# Feature-to-wafer coupling: stability and noise of the relaxed exchange

**The claim.** A diffusion solver and a stochastic feature model exchange the suppressor concentration at a via array. With first-order uptake, Damköhler number $\mathrm{Da}=k\delta/D>0$ and relaxation factor $w$, the noise-free exchange converges from every starting value exactly when

$$0<w<\frac{2}{1+\mathrm{Da}} .$$

If each unrelaxed concentration update carries independent noise of mean zero and variance $s^2>0$, the stationary variance of the exchanged concentration is

$$V=\frac{w\,s^2}{(1+\mathrm{Da})\,[\,2-w(1+\mathrm{Da})\,]} .$$

## Comments on the setup

**"The solvers exchange data."** Let $c_n$ be the concentration at the plane of the via mouths after exchange $n$, and count the flux $J$ towards the wafer as positive, per projected wafer area. The feature model receives $c_n$ and returns

$$J_n=k c_n+\eta_n ,$$

where $\eta_n$ is its sampling noise. The diffusion solver receives $J_n$. In a steady layer of thickness $\delta$ with bulk concentration $c_b$, the flux is $J=D(c_b-c)/\delta$, so the solver returns

$$\hat c_{n+1}=c_b-\frac{\delta}{D}J_n=c_b-\mathrm{Da}\,c_n+\xi_n,\qquad \xi_n=-\frac{\delta}{D}\eta_n .$$

This is the unrelaxed update, and $s^2=(\delta/D)^2\,\mathrm{Var}(\eta_n)$ is its noise variance.

**"The update is relaxed."** The new value mixes the old one with the update:

$$c_{n+1}=(1-w)c_n+w\,\hat c_{n+1}.$$

The noise is already in $\hat c_{n+1}$, so it enters $c_{n+1}$ as $w\xi_n$, with variance $w^2s^2$.

**"Subtract the fixed point."** Without noise, a fixed point for $w\neq0$ satisfies $c^*=c_b-\mathrm{Da}\,c^*$, hence $c^*=c_b/(1+\mathrm{Da})$. This value does not contain $w$. With $e_n=c_n-c^*$ and

$$q=1+\mathrm{Da},\qquad a=1-wq,$$

the constant terms cancel and

$$e_{n+1}=a\,e_n+w\,\xi_n .$$

Both derivations start from this line.

## First derivation: unroll the recursion

**"The error decays."** Without noise, $e_n=a^n e_0$. For $e_0\neq0$ this tends to zero exactly when $|a|<1$, that is

$$-1<1-wq<1 .$$

The right inequality gives $w>0$ and the left one gives $w<2/q$. At $w=2/q$ the factor is $a=-1$, and the error changes sign at each exchange without shrinking. At $w=0$ the concentration never moves.

**"Noise accumulates."** Repeated substitution gives

$$e_n=a^n e_0+w\sum_{j=0}^{n-1}a^j\,\xi_{n-1-j}.$$

Take a fixed start $e_0$. The noise terms are independent, so their variances add and no cross terms remain:

$$\mathrm{Var}(e_n)=w^2s^2\sum_{j=0}^{n-1}a^{2j}=w^2s^2\,\frac{1-a^{2n}}{1-a^2}\qquad(|a|\neq1).$$

For $|a|<1$ the limit is $V=w^2s^2/(1-a^2)$. For $|a|\ge1$ and $w\neq0$ the sum grows without bound.

**"Hence the result."** The denominator factorises:

$$1-a^2=(1-a)(1+a)=wq\,(2-wq).$$

One factor $w$ cancels, which leaves

$$V=\frac{w s^2}{q(2-wq)} .$$

**"This variance is stationary."** A limit of variances is stationary if the recursion preserves it. Since $\xi_n$ is independent of $e_n$, one exchange maps a variance $v$ to $a^2v+w^2s^2$. Setting the output equal to $v$ gives $v=w^2s^2/(1-a^2)=V$, and no other value is preserved when $|a|<1$.

## Second derivation: poles and spectra

This route never writes the error as a power of $a$ or sums variances over past exchanges. It reads stability from a pole and variance from an integral over frequency.

**"Stability is a matter of poles."** For the noise-free run define $G(z)=\sum_{n\ge0}e_nz^n$. Multiplying $e_{n+1}=ae_n$ by $z^{n+1}$ and summing gives $G-e_0=azG$, so

$$G(z)=\frac{e_0}{1-az}.$$

- If $|a|<1$, $G$ is analytic on a disk that contains a circle of radius $r>1$. Cauchy's estimate gives $|e_n|\le M r^{-n}$, where $M$ is the maximum of $|G|$ on that circle. The error tends to zero.
- If $|a|>1$ and $e_0\neq0$, there is a pole at $1/a$ inside the unit circle. A sequence tending to zero is bounded, and its series is analytic inside the unit circle. The error therefore cannot tend to zero.
- If $a=\pm1$ and $e_0\neq0$, put $z=\rho a$ with $0<\rho<1$. Then $(1-\rho)G(\rho a)=e_0$ for every $\rho$. If $e_n$ tended to zero, the left side would tend to zero as $\rho\to1$: a finite number of terms is suppressed by $1-\rho$, and the remaining terms contribute at most the largest remaining $|e_n|$. This is a contradiction.

Convergence thus requires $|1-wq|<1$, which is $0<w<2/q$.

**"The stationary response exists."** Extend the noise to all integer $n$. A one-step advance corresponds to multiplication by $z=e^{i\theta}$, so the filter from $\xi$ to $e$ is

$$H(z)=\frac{w}{z-a}.$$

For $|a|<1$ it is analytic for $|z|\ge1$ and vanishes at infinity. Its expansion there contains negative powers of $z$, which means past noise, with geometrically decaying coefficients. Filtering the noise therefore gives a stationary response with summable covariances.

A run from any other start with the same noise differs from this response by a solution of the noise-free recursion. By the pole criterion that difference dies out, and by linearity its mean square does too if the initial mean square is finite. The variance of the run approaches the stationary one.

**"Take the spectrum."** Let $R_m$ be the covariance of $e_n$ and $e_{n+m}$, with the convention

$$S(\theta)=\sum_m R_m e^{-im\theta},\qquad R_0=\frac1{2\pi}\int_{-\pi}^{\pi}S(\theta)\,d\theta .$$

The combination $e_{n+1}-ae_n$ has covariance $(1+a^2)R_m-a(R_{m+1}+R_{m-1})$ at lag $m$. It equals $w\xi_n$, whose covariance is $w^2s^2$ at lag zero and zero at every other lag. Transforming both sides gives

$$S(\theta)=\frac{w^2s^2}{1+a^2-2a\cos\theta}.$$

**"Integrate over frequency."** On the unit circle $d\theta=dz/(iz)$ and $1+a^2-2a\cos\theta=(z-a)(1-az)/z$. Therefore

$$V=R_0=\frac{w^2s^2}{2\pi i}\oint\frac{dz}{(z-a)(1-az)} .$$

For $|a|<1$ the pole inside the circle is $z=a$, with residue $1/(1-a^2)$. Inserting $a=1-wq$ gives $1-a^2=2wq-w^2q^2$, and

$$V=\frac{w^2s^2}{2wq-w^2q^2}=\frac{ws^2}{(1+\mathrm{Da})[2-w(1+\mathrm{Da})]} .$$

## What each route assumes

**Both routes** assume a steady linear concentration profile across $\delta$, uptake proportional to the mouth concentration, and constant $k$, $D$, $\delta$, $c_b$ and $w$ during the exchanges. The noise has mean zero and a variance that does not depend on the iterate.

**The first route** assumes a fixed start, or one independent of the noise for the stationarity check. Its variance sum uses the vanishing of covariances between different noise terms, so uncorrelated noise suffices there. It needs no stationary process in advance and also gives the variance after finitely many exchanges.

**The second route** assumes noise that can be extended to all integer $n$ with the same variance and no correlation between exchanges. It uses analyticity for stability and the Fourier relation between covariance and spectrum for noise. Its integral gives the stationary variance, not the transient one.

## Comments on using the result

**"Iterate until the change is small."** In the stationary state $\xi_n$ is uncorrelated with $e_n$, so the covariance of neighbouring iterates is $aV$. The mean square change per exchange is

$$\langle(c_{n+1}-c_n)^2\rangle=2(1-a)V=\frac{2w^2s^2}{2-wq}.$$

Its ratio to $V$ is $2wq$, which tends to zero with $w$. A small change per exchange therefore does not prove a small error.

**"Relax more strongly to remove noise."** Within the stable range,

$$\frac{dV}{dw}=\frac{2s^2}{q(2-wq)^2}>0 ,$$

so a smaller $w$ lowers the scatter of a single iterate. The average of $N$ successive stationary iterates behaves differently. Its variance times $N$ tends to the sum of all covariances, which is

$$S(0)=\frac{w^2s^2}{(1-a)^2}=\frac{s^2}{(1+\mathrm{Da})^2}.$$

The factor $w$ has cancelled: in this limit, long averages gain nothing from stronger relaxation.

**"Set $\mathrm{Da}=1$."** The stable range becomes $0<w<1$. The unrelaxed exchange, $w=1$, lies on its boundary: without noise, $c_{n+1}=c_b-c_n$, and the values alternate between $c_0$ and $c_b-c_0$. The choice $w=1/2$ gives $a=0$ and removes the initial error in one exchange.

Consider a model square array of cylindrical vias with diameter 5 µm, depth 10 µm and pitch 20 µm. Via bottoms replace the area of the openings, and the side walls add to it. The wetted area per projected area is thus $g=1+\pi d_v h_v/p_v^2=$ 1.39. The model takes the concentration inside the vias as equal to that at their mouths, so $k=g\,k_\mathrm{loc}$, where $k_\mathrm{loc}$ is the uptake coefficient per wetted area.

With assumed values $D=$ 10⁻¹⁰ m²/s and $\delta=$ 50 µm, $\mathrm{Da}=1$ corresponds to $k=$ 2 µm/s and $k_\mathrm{loc}=$ 1.44 µm/s. An assumed bulk concentration of 0.1 mol/m³ gives $c^*=$ 0.0500 mol/m³. For an assumed update noise $s=$ 0.005 mol/m³, the model gives:

| $w$ | $a$ | $\sqrt V/c^*$ (%) | rms change per exchange$/c^*$ (%) |
|---|---|---|---|
| 0.1 | 0.8 | 1.67 | 1.05 |
| 0.5 | 0 | 5 | 7.07 |
| 0.9 | -0.8 | 15 | 28.5 |

The first and last rows have opposite $a$, so their initial errors shrink equally fast in magnitude. Since $V=w^2s^2/(1-a^2)$, their standard deviations are in the ratio of their $w$ values, 9.0. Of two relaxation factors with the same $|a|$, the smaller gives the less noisy iterate.

The stationary standard deviation $\sqrt V$ is compared with the rms change per exchange, both relative to $c^*$, as $w$ varies at fixed $\mathrm{Da}=$ 1, $s=$ 0.005 mol/m³ and $c_b=$ 0.1 mol/m³. The curves cross at $w=1/(2q)=$ 0.25. Below this value the change per exchange is smaller than the scatter of the iterate, and the gap widens as $w$ decreases.

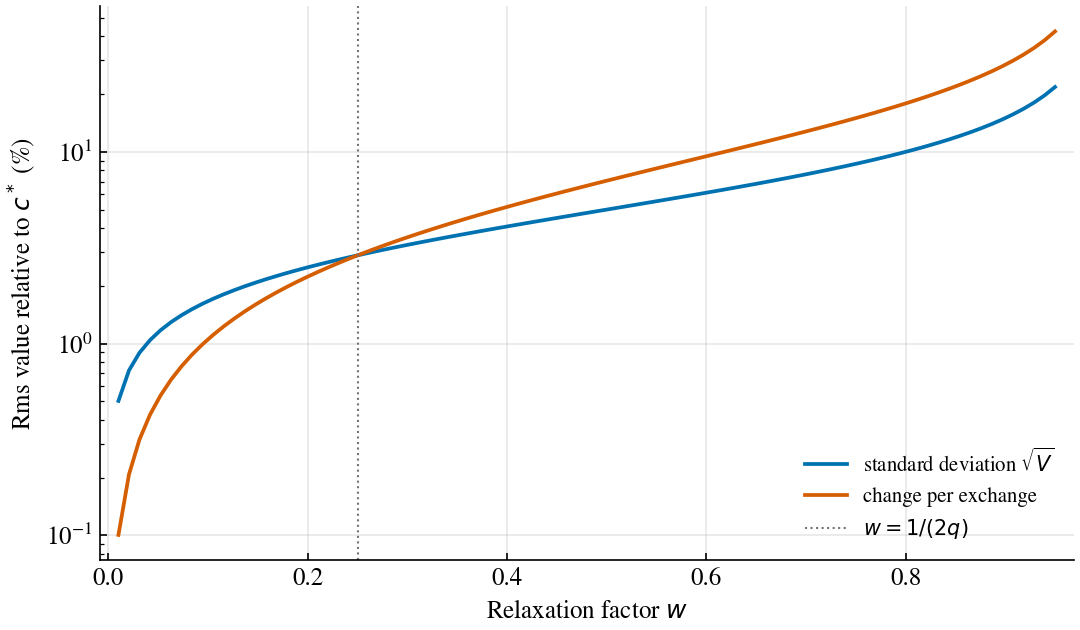

